\section*{Appendix: Saturation of the semilocal factor and the gradient coefficient of a global hybrid}

\subsection*{Where the assumption enters}

We use Hartree atomic units and a spin-unpolarised density $n$, with $k_F=(3\pi^2n)^{1/3}$ and reduced gradient $s=|\nabla n|/(2k_Fn)$. The exchange energy density of the local density approximation (LDA) is $e_x=-An^{4/3}$, with $A=\frac34(3/\pi)^{1/3}$. A global hybrid with Fock fraction $a$ and gradient weight $w$ has the exchange energy
\begin{equation}
E_x=aE_x^{\mathrm F}+\int e_x\,\bigl\{1-a+w\,[F(s)-1]\bigr\}\,d^3r .
\label{eq:hybrid}
\end{equation}
The Fock energy $E_x^{\mathrm F}$ is taken with the unscreened Coulomb interaction and the Kohn--Sham orbitals of $n$. Throughout, it is represented by its second-order expansion for slowly varying densities, $\int e_x(1+\frac{10}{81}s^2)\,d^3r$. The PBE and B88 enhancement factors have the form
\begin{equation}
F(s)=1+\frac{\mu s^2}{1+g(s)},\qquad
g_{\mathrm{PBE}}=\frac{\mu s^2}{\kappa},\qquad
g_{\mathrm{B88}}=6bcs\,\operatorname{arsinh}(cs),
\label{eq:factor}
\end{equation}
where $c=2(6\pi^2)^{1/3}$. PBE is defined by $\kappa=0.804$, $\beta=0.066725$ and $\mu=\pi^2\beta/3=0.2195$; B88 by $b=0.0042$ and $\mu=bc^2/(2^{1/3}A)=0.2743$.

The assumption examined here is that $F$ is unsaturated, $g\ll1$. It enters when $g$ is set to zero in Eq.~\eqref{eq:factor}, which turns Eq.~\eqref{eq:hybrid} into $\int e_x(1+\mu_hs^2)\,d^3r$ with
\begin{equation}
\mu_h=\frac{10}{81}\,a+w\mu .
\label{eq:muh}
\end{equation}
PBE0, built on PBE with $a=1/4$ and $w=3/4$, has $\mu_h=0.1955$. B3LYP, built on B88 with $a=0.20$ and $w=0.72$, has $\mu_h=0.222$.

The second-order term of PBE correlation is $n\beta t^2$, with $t^2=\pi k_Fs^2/4$. Since $e_x=-3k_Fn/(4\pi)$, this term equals $-e_x(\pi^2\beta/3)s^2$. It cancels the exchange gradient term of PBE and so restores the LDA linear response of the uniform gas. PBE0 keeps the same correlation and is left with the coefficient
\begin{equation}
\Delta=\mu_h-\frac{\pi^2\beta}{3}=a\left(\frac{10}{81}-\mu\right)=-0.0240.
\label{eq:offset}
\end{equation}

\subsection*{The first correction}

Retaining $g$ replaces $\mu_h$ by $\mu_h+\delta\mu(s)$, where
\begin{equation}
\delta\mu(s)=-w\mu\,\frac{g}{1+g}=-w\mu\eta s^2+O(s^4).
\label{eq:local}
\end{equation}
Here $\eta=\mu/\kappa=0.273$ for PBE and $\eta=6bc^2=1.53$ for B88. The correction is negative for every $s>0$. Because Eq.~\eqref{eq:hybrid} is a sum of Fock and semilocal parts, $\delta\mu$ does not depend on how the Fock part is represented.

For a jellium surface with vacuum at $z>0$ we assume the profile
\begin{equation}
n(z)=\frac{\bar n}{1+e^{\lambda z}} .
\label{eq:profile}
\end{equation}
Put $u=(n/\bar n)^{1/3}$ and $y=1-u^3$. Then $dz=-3\,du/(\lambda uy)$ and $s=s_0y/u$, with $s_0=\lambda/(2\bar k_F)$ and $\bar k_F$ the bulk Fermi wave number. The gradient part of the exchange energy per unit area becomes
\begin{equation}
\sigma=\int e_x(\mu_h+\delta\mu)\,s^2\,dz=-S\,(\mu_h-w\mu J),
\qquad S=\frac{9A\bar n^{4/3}s_0^2}{10\lambda},
\label{eq:sigma}
\end{equation}
where
\begin{equation}
J=\frac{10}{3}\int_0^1uy\,\frac{g}{1+g}\,du .
\label{eq:J}
\end{equation}
The weight $\frac{10}{3}uy$ integrates to one, so $-w\mu J$ is the surface average of $\delta\mu$.

Inserting the $s^2$ term of Eq.~\eqref{eq:local} would give $\int_0^1y^3\,du/u$, which diverges on the vacuum side, where $s$ grows without bound. The denominator $1+g$ must therefore be kept. For PBE, with $\epsilon=\eta s_0^2$,
\begin{equation}
J=\frac{10}{3}\,\epsilon\int_0^1\frac{uy^3}{u^2+\epsilon y^2}\,du .
\label{eq:JPBE}
\end{equation}
The integrand splits as
\begin{equation}
\frac{uy^3}{u^2+\epsilon y^2}=\frac{u}{u^2+\epsilon}
-\frac{u^4\,[u^2(1+y+y^2)+\epsilon y^2]}{(u^2+\epsilon y^2)(u^2+\epsilon)} .
\label{eq:split}
\end{equation}
The first term integrates to $\frac12\ln(1+1/\epsilon)$. The subtracted fraction lies between $0$ and $3u^2$, so by dominated convergence its integral tends to $\int_0^1u^2(1+y+y^2)\,du=11/18$ as $\epsilon\to0$. Hence
\begin{equation}
J=\frac53\,\epsilon\left(\ln\frac1\epsilon-\frac{11}{9}\right)+o(\epsilon).
\label{eq:log}
\end{equation}
For a broad surface, the first correction to the PBE0 coefficient is thus of order $s_0^2\ln(1/s_0)$.

\subsection*{Size at the jellium surface of aluminium}

We model aluminium by $\bar n=3/(4\pi r_s^3)$ with an assumed $r_s=2$. We set $\lambda=2\sqrt{2W}$, the decay constant of the squared orbital bound by $W$ below a flat vacuum level, and take for $W$ the Al(100) work function, 4.31~eV (compiled value, Tran 2019). This gives $\lambda=1.13$ per bohr, $s_0=0.587$ and $\epsilon=0.0939$.

For PBE0 the leading term in Eq.~\eqref{eq:log} gives $J=0.179$, a shift of the coefficient by $-0.0295$. Quadrature of Eq.~\eqref{eq:J}, which keeps all orders in $g$, gives the following values for the model.

\begin{center}
\begin{tabular}{lcc}
\hline
 & PBE0 & B3LYP \\
\hline
$\mu_h$ & $0.1955$ & $0.2222$ \\
$J$ & $0.241$ & $0.328$ \\
correction $-w\mu J$ & $-0.0397$ & $-0.0648$ \\
$\mu_h-w\mu J$ & $0.1558$ & $0.1573$ \\
$\sigma$ with $g=0$ (J/m$^2$) & $-0.572$ & $-0.650$ \\
$\sigma$ with $g$ retained (J/m$^2$) & $-0.456$ & $-0.461$ \\
\hline
\end{tabular}
\end{center}

Saturation lowers the coefficient of Eq.~\eqref{eq:muh} by 20\% for PBE0 and by 29\% for B3LYP. For PBE0 the correction is larger in magnitude than $\Delta$ of Eq.~\eqref{eq:offset}.

Compared with the unsaturated constants $\mu_h$, the surface-averaged coefficients $\mu_h-w\mu J$, plotted against $s_0$ for the profile of Eq.~\eqref{eq:profile}, fall steadily as the surface steepens. B3LYP starts higher but falls further, so the two hybrids nearly coincide at the aluminium value $s_0=0.587$. The leading term of Eq.~\eqref{eq:log} follows the PBE0 quadrature for broad surfaces, but gives only 74\% of the correction for aluminium.

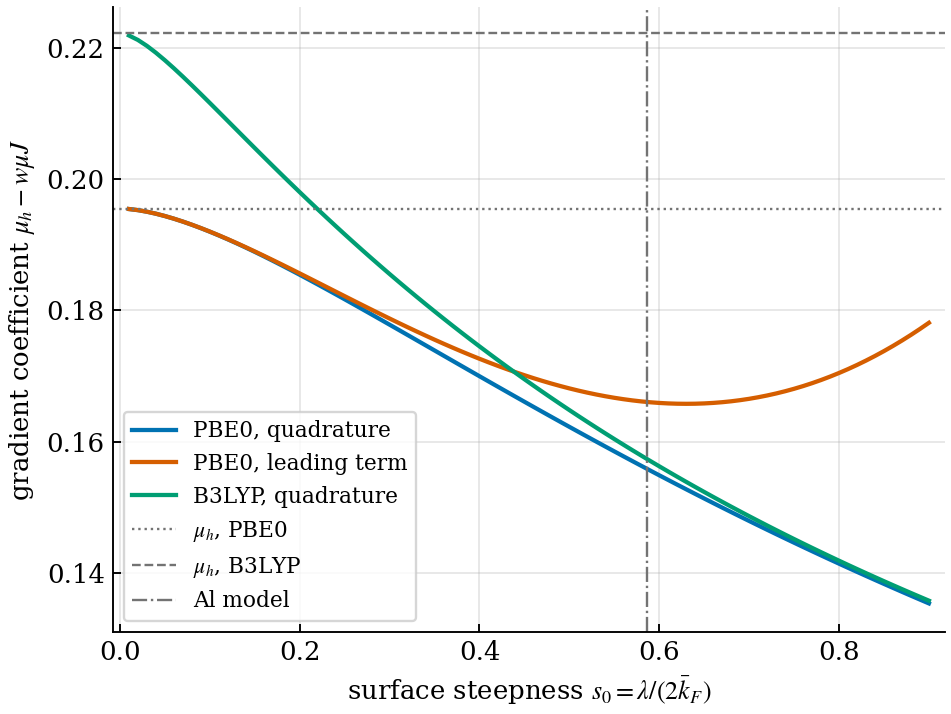

PBE itself is the case $a=0$, $w=1$ of Eq.~\eqref{eq:sigma}. At the same density, the LDA exchange and the correlation energies cancel between PBE0 and PBE, so their surface energies differ by
\begin{equation}
\sigma_{\mathrm{PBE0}}-\sigma_{\mathrm{PBE}}=-Sa\left[\frac{10}{81}-\mu(1-J)\right],
\label{eq:difference}
\end{equation}
which reduces to $-S\Delta$ for $J=0$. With the profile of Eq.~\eqref{eq:profile} held fixed and the Fock term kept at second order, saturation preserves the sign of this difference and reduces it from 0.0703 to 0.0316~J/m$^2$.